# Field emission through a contact with Gaussian barrier fluctuations

**Student:** If the barrier height scatters symmetrically about its mean, the high and low spots should cancel. Why should the contact resistivity differ from that of a uniform contact with the mean barrier?

**Lecturer:** Because the conductance is a convex function of the barrier height. We will derive that function for one patch and then add the patches.

We use SI units, with $q>0$ the elementary charge. The barrier height $\phi$ is an energy, measured from the Fermi level up to the conduction band edge at the interface. The conductance per area is $g=dJ/dV$ at zero voltage, with the current density $J$ counted positive in the direction in which a positive voltage $V$ drives it. The specific contact resistivity is $\rho=1/g$. There are five premises.

1. The semiconductor has permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and a uniform density $N$ of fully ionised donors. Its electrons occupy $\nu$ equivalent, isotropic, parabolic valleys of mass $m$, with twofold spin degeneracy. We take the zero-temperature limit, so that the current is field emission at the Fermi level.
2. Each patch is a planar barrier in the depletion approximation, without image force. An electron crosses it elastically, with its transverse wave vector conserved and with the WKB probability $e^{-S}$.
3. The contact consists of $M$ patches of equal area $a$. No patch alters the potential of another. The metal and the neutral semiconductor are each an equipotential.
4. The barrier heights of the patches are independent draws from a Gaussian distribution of mean $\bar\phi$ and standard deviation $\sigma$. All other parameters are the same in every patch.
5. The Fermi energy $\xi$, measured from the bulk conduction band edge, is small compared with the barrier height of the patches that carry the current.

## One patch

**Student:** None of those says that the resistivity is exponential in the barrier height. I want to see that come out.

**Lecturer:** Start with the Fermi energy. Each valley holds $N/\nu=k_F^3/(3\pi^2)$ electrons per volume, where $k_F$ is the Fermi wave number, so

$$\xi=\frac{\hbar^2k_F^2}{2m}=\frac{\hbar^2}{2m}\left(\frac{3\pi^2N}{\nu}\right)^{2/3}. \tag{1}$$

Let $x$ be the depth into the semiconductor and $U(x)$ the conduction band edge, measured from its bulk value. At the interface $U(0)=B$, where $B=\phi+\xi$ is the band bending. In the depleted layer $0<x<W$ the charge density is $qN$. Since $U$ is $-q$ times the electrostatic potential, Poisson's equation reads $U''=q^2N/\varepsilon$. Integrating twice with $U(W)=U'(W)=0$ gives

$$U(x)=\frac{q^2N}{2\varepsilon}(W-x)^2,\qquad W=\sqrt{\frac{2\varepsilon B}{q^2N}}. \tag{2}$$

An electron whose energy of motion normal to the interface is $E$, with $0<E<B$, tunnels between $x=0$ and the turning point $x_t$ at which $U(x_t)=E$. Its WKB exponent is

$$S=\frac{2}{\hbar}\int_0^{x_t}\sqrt{2m\,[U(x)-E]}\;dx .$$

Substitute $y=\sqrt{q^2N/(2\varepsilon)}\,(W-x)$. Then $U=y^2$, the interface is at $y=\sqrt B$ and the turning point is at $y=\sqrt E$. The constants collect into the factor $(4/q\hbar)\sqrt{m\varepsilon/N}$, which we write as $2/E_{00}$:

$$S=\frac{2}{E_{00}}\int_{\sqrt E}^{\sqrt B}\sqrt{y^2-E}\;dy,\qquad E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m\varepsilon}}. \tag{3}$$

An antiderivative of the integrand is $\tfrac12\left[y\sqrt{y^2-E}-E\operatorname{arcosh}(y/\sqrt E)\right]$, which vanishes at the lower limit. Hence

$$S=\frac{1}{E_{00}}\left[\sqrt{B(B-E)}-E\operatorname{arcosh}\sqrt{B/E}\right]. \tag{4}$$

For $E\to0$ this tends to $B/E_{00}$. The exponent is then linear in $B$ because the decay constant and the width of the barrier each grow as $\sqrt B$.

**Student:** But $E\to0$ is the band edge, and you said that the current flows at the Fermi level. There equation (4) is not linear in $B$.

**Lecturer:** The total energy is $\xi$, but part of it is in the transverse motion. An electron with transverse wave number $k$ has $E=\xi-\hbar^2k^2/(2m)$, so all normal energies between $0$ and $\xi$ contribute. By the Landauer formula at zero temperature, each transverse mode of each valley adds $2q^2/h$ times its transmission to the conductance, where the 2 counts spin and $h=2\pi\hbar$. The number of modes per area in a ring of width $dk$ is $k\,dk/(2\pi)=m\,|dE|/(2\pi\hbar^2)$. Summing over modes and valleys,

$$g(\phi)=\frac{\nu mq^2}{2\pi^2\hbar^3}\int_0^{\xi}e^{-S}\,dE. \tag{5}$$

By premise 4, neither the prefactor nor the limits change from patch to patch. The barrier height enters through $S$.

**Student:** Now you have an integral over exponentials, each with its own dependence on $\phi$. That is further still from a single exponential.

**Lecturer:** Then we bound its logarithmic slope. In equation (3) the barrier height appears in the upper limit, and $dB/d\phi=1$. Differentiating with respect to that limit gives

$$\frac{\partial S}{\partial\phi}=\frac{2}{E_{00}}\,\frac{\sqrt{B-E}}{2\sqrt B}=\frac{1}{E_{00}}\sqrt{1-\frac EB}.$$

Differentiate equation (5) under the integral sign, divide by $g$ and use $\ln\rho=-\ln g$:

$$\frac{d\ln\rho}{d\phi}=\frac{\lambda}{E_{00}},\qquad \lambda=\frac{\int_0^\xi\sqrt{1-E/B}\;e^{-S}\,dE}{\int_0^\xi e^{-S}\,dE}. \tag{6}$$

The number $\lambda$ is an average of $\sqrt{1-E/B}$ with a positive weight, so it lies between the values of that root at the two ends of the interval:

$$\sqrt{\frac{\phi}{\phi+\xi}}<\lambda<1. \tag{7}$$

As $\xi/\phi\to0$ the two bounds meet. Under premise 5 we therefore set $\lambda=1$ and integrate equation (6) from $\bar\phi$ to $\phi$:

$$\rho(\phi)=\rho(\bar\phi)\exp\!\left(\frac{\phi-\bar\phi}{E_{00}}\right). \tag{8}$$

This is the local law. Its reference value $\rho(\bar\phi)$ is the reciprocal of equation (5) at the mean barrier.

## Adding the patches

**Student:** So I average equation (8) over the Gaussian and I am done.

**Lecturer:** That would average the wrong quantity. By premise 3 every patch has the same voltage $V$ across it, and the currents add. To first order in $V$, patch $i$ carries the current $a\,g(\phi_i)V$. Dividing the total current by $V$ and by the total area $Ma$ gives the conductance per area of the whole contact,

$$g_M=\frac1M\sum_{i=1}^{M}g(\phi_i).$$

By premise 4 the terms are independent and identically distributed. Provided their mean is finite, the law of large numbers makes $g_M$ converge to that mean as $M\to\infty$. We define the large-area resistivity by this limit:

$$\frac{1}{\rho_{\mathrm{eff}}}=\langle g\rangle=\int_{-\infty}^{\infty}\frac{e^{-(\phi-\bar\phi)^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,g(\phi)\,d\phi. \tag{9}$$

In this integral we use equation (8) for all real $\phi$. Introduce the scaled barrier, the scaled spread and the standard normal density,

$$z=\frac{\phi-\bar\phi}{\sigma},\qquad s=\frac{\sigma}{E_{00}},\qquad n(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}}.$$

Then $g(\phi)=g(\bar\phi)\,e^{-sz}$. Completing the square, $-z^2/2-sz=s^2/2-(z+s)^2/2$, so that

$$n(z)\,e^{-sz}=e^{s^2/2}\,n(z+s). \tag{10}$$

The shifted density $n(z+s)$ integrates to 1. For any real $s$, therefore,

$$\langle e^{-sz}\rangle=e^{s^2/2}. \tag{11}$$

The mean is finite, as required, and $\langle g\rangle=g(\bar\phi)\,e^{s^2/2}$. Taking the reciprocal gives the result:

$$\boxed{\rho_{\mathrm{eff}}=\rho(\bar\phi)\exp\!\left(-\frac{\sigma^2}{2E_{00}^2}\right)} \tag{12}$$

**Student:** I follow the algebra, but where did my cancellation go? And what would my average have given?

**Lecturer:** Pair each patch at $+z$ with an equally probable one at $-z$. Their mean conductance is $g(\bar\phi)\cosh(sz)$. The terms odd in $z$ cancel, as you expected. The even terms are all positive and survive, so the low patch gains more conductance than the high patch loses.

Your average follows from equation (11) with $s$ replaced by $-s$, and it is $\langle\rho\rangle=\rho(\bar\phi)\,e^{+s^2/2}$. It is the mean voltage divided by the current density when the same current density is forced through every patch. Premise 3 imposes the same voltage instead, and that fixes the minus sign in equation (12).

## Which patches carry the current

**Student:** Can I read the result as a lowered barrier?

**Lecturer:** Yes. Define $\phi_{\mathrm{eff}}$ by $\rho(\phi_{\mathrm{eff}})=\rho_{\mathrm{eff}}$. Comparing equations (8) and (12),

$$\phi_{\mathrm{eff}}=\bar\phi-\frac{\sigma^2}{2E_{00}}. \tag{13}$$

The lowering depends on the doping through $E_{00}$. Inserting its definition from equation (3) gives

$$\ln\frac{\rho_{\mathrm{eff}}}{\rho(\bar\phi)}=-\frac{2m\varepsilon\sigma^2}{q^2\hbar^2N}.$$

At a fixed spread, doubling the donor density halves this logarithm.

**Student:** Then the current must be concentrated in the patches whose barrier is near $\phi_{\mathrm{eff}}$.

**Lecturer:** Its centre lies twice as far from the mean. The share of the current carried by patches between $z$ and $z+dz$ is $n(z)\,e^{-sz}\,dz/\langle e^{-sz}\rangle$. By equations (10) and (11) this equals $n(z+s)\,dz$. The current is thus distributed over barrier heights as a Gaussian of the same width $\sigma$, centred at $z=-s$, that is, at

$$\phi_*=\bar\phi-\frac{\sigma^2}{E_{00}}. \tag{14}$$

A patch at $\phi_*$ conducts better than one at $\bar\phi$ by the factor $e^{s^2}$, but its probability density is lower by the factor $e^{-s^2/2}$. The product is the net gain $e^{s^2/2}$, which accounts for the factor of 2 between the two shifts.

Write $\Phi(t)=\int_{-\infty}^{t}n(z)\,dz$ for the normal distribution function. Integrating $n(z+s)$ over $z<0$ shows that the half of the area with barriers below the mean carries the fraction $\Phi(s)$ of the current.

## The tail and the finite contact

**Student:** I still object to equation (9). The Gaussian reaches down to small and even negative barriers, where premise 5 cannot hold, and that is the side you weight most heavily. With a large enough $\sigma$, equation (12) makes the resistivity as small as I please.

**Lecturer:** Then remove the tail and see what changes. Choose a floor $\phi_c$ below the mean, with $\phi_c\gg\xi$, and let $\kappa=(\bar\phi-\phi_c)/\sigma$. Keep the Gaussian for $z>-\kappa$ and renormalise it by dividing by its remaining weight, $\Phi(\kappa)$. Equation (10) gives

$$\frac{1}{\Phi(\kappa)}\int_{-\kappa}^{\infty}n(z)\,e^{-sz}\,dz=\frac{e^{s^2/2}}{\Phi(\kappa)}\int_{s-\kappa}^{\infty}n(t)\,dt=e^{s^2/2}\,\frac{\Phi(\kappa-s)}{\Phi(\kappa)}.$$

The resistivity with the floor is therefore

$$\rho_{\mathrm{eff}}^{\mathrm{floor}}=\rho(\bar\phi)\,e^{-s^2/2}\,\frac{\Phi(\kappa)}{\Phi(\kappa-s)}. \tag{15}$$

No patch now conducts better than one at $\phi_c$, so this resistivity cannot fall below $\rho(\phi_c)$, however large the spread. The extra factor lies between 1 and $1/\Phi(\kappa-s)$, and it tends to 1 as $\kappa-s$ grows. By equation (14), $\kappa-s=(\phi_*-\phi_c)/\sigma$. Premise 5 thus takes the explicit form

$$\phi_*-\phi_c\gg\sigma\quad\text{for some floor }\phi_c\gg\xi. \tag{16}$$

Equation (12) rests on premises 1 to 4, on this condition and on setting $\lambda=1$ in equation (6).

**Student:** And if I want to keep the fact that $\lambda$ is below 1?

**Lecturer:** Replace $\ln\rho(\phi)$ by its tangent at the mean barrier. Its slope is $\bar\lambda/E_{00}$, where $\bar\lambda$ is given by equation (6) at $\phi=\bar\phi$. Equation (11) holds for any constant slope, so $s$ becomes $\bar\lambda s$ and

$$\rho_{\mathrm{eff}}^{\mathrm{tangent}}=\rho(\bar\phi)\,e^{-\bar\lambda^2s^2/2}. \tag{17}$$

This exceeds equation (12) by the factor $e^{(1-\bar\lambda^2)s^2/2}$. Equation (7) gives $1-\bar\lambda^2<\xi/\bar\phi$, so the two resistivities agree when $s^2\xi/\bar\phi\ll1$.

**Student:** You also took infinitely many patches. How large does a large area have to be?

**Lecturer:** Compute the variance, again with the local law (8). Equation (11) with $2s$ in place of $s$ gives $\langle g^2\rangle=g(\bar\phi)^2e^{2s^2}$, while $\langle g\rangle^2=g(\bar\phi)^2e^{s^2}$. The variance of one patch is thus $\langle g\rangle^2(e^{s^2}-1)$. Variances of independent terms add, so the mean of $M$ patches has a variance $M$ times smaller. The relative standard deviation of the conductance from contact to contact is

$$\delta=\sqrt{\frac{e^{s^2}-1}{M}}. \tag{18}$$

A large area means $M\gg e^{s^2}-1$.

## A model of NiGe on n-type germanium

**Student:** Put numbers in. What does a spread of 25 meV do to a NiGe contact on n-Ge?

**Lecturer:** We treat it as a model contact in which NiGe is the equipotential metal. For germanium we take the static dielectric constant $\varepsilon_r$ = 16.2 (compiled value for 300 K, Ioffe Institute), and we assume that it holds in our zero-temperature model. The other parameters are assumed: a donor density of 2 × 10¹⁹ cm$^{-3}$, 4 isotropic valleys with a mass of 0.2 electron masses, and a mean barrier of 0.5 eV. The results are therefore those of the model.

Equation (1) gives a Fermi energy of 53.3 meV, and equation (2) gives a depletion width of 7.04 nm at the mean barrier. Equation (3) gives $E_{00}$ = 46.1 meV, so $s$ = 0.542. Integrating equation (5) numerically at the mean barrier gives $\rho(\bar\phi)$ = 4.01 × 10⁻⁵ Ω cm².

The exponent $\sigma^2/(2E_{00}^2)$ is 0.147, and the ratio $\rho_{\mathrm{eff}}/\rho(\bar\phi)$ in equation (12) is 0.863. The effective barrier lies 6.77 meV below the mean, and the current is centred 13.5 meV below the mean. The lower-barrier half of the area carries 70.6 % of the current.

**Student:** And my three objections: the slope, the tail and the area?

**Lecturer:** For the slope, equation (7) confines $\bar\lambda$ between 0.951 and 1, and equation (6) gives 0.966. With that slope, equation (17) gives a ratio of 0.872 in place of 0.863.

For the tail, assume a floor at 0.4 eV, so that $\kappa$ = 4.0. Equation (15) then raises the resistivity above that of equation (12) by 0.024 %.

For the area, assume square patches of side 50 nm in a square contact of side 1000 nm. That makes $M$ = 400, and equation (18) gives a contact-to-contact scatter in conductance of 2.9 %.

In the large-area limit, equation (12) gives the model contact $\rho_{\mathrm{eff}}$ = 3.46 × 10⁻⁵ Ω cm², which is 13.7 % below the resistivity of a uniform contact with the same mean barrier.

The resistivity with the floor, equation (15), levels off as the spread grows, while equation (12) and the slightly higher equation (17) keep falling. The figure shows all three relative to $\rho(\bar\phi)$ as functions of $\sigma$, with $E_{00}$ = 46.1 meV, $\bar\phi$ = 0.5 eV and $\phi_c$ = 0.4 eV held fixed. They nearly coincide at our spread of 25 meV, but condition (16) fails and the floor matters well before $\phi_*$ reaches $\phi_c$ at $\sigma$ = 68 meV.

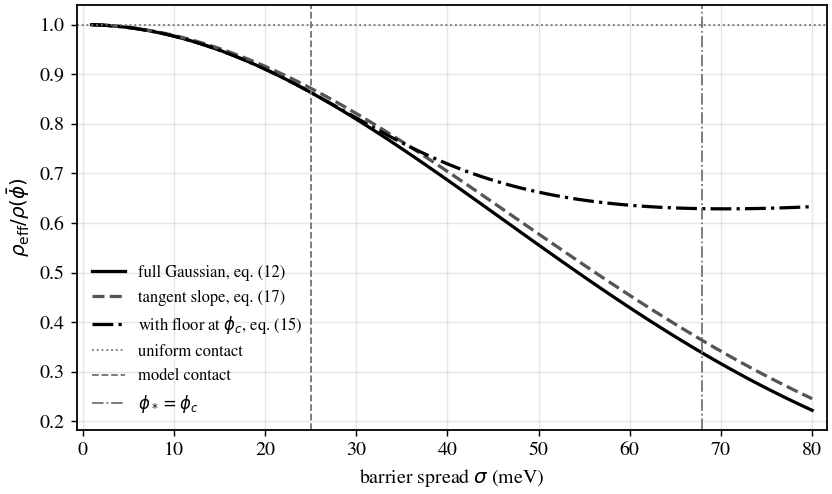

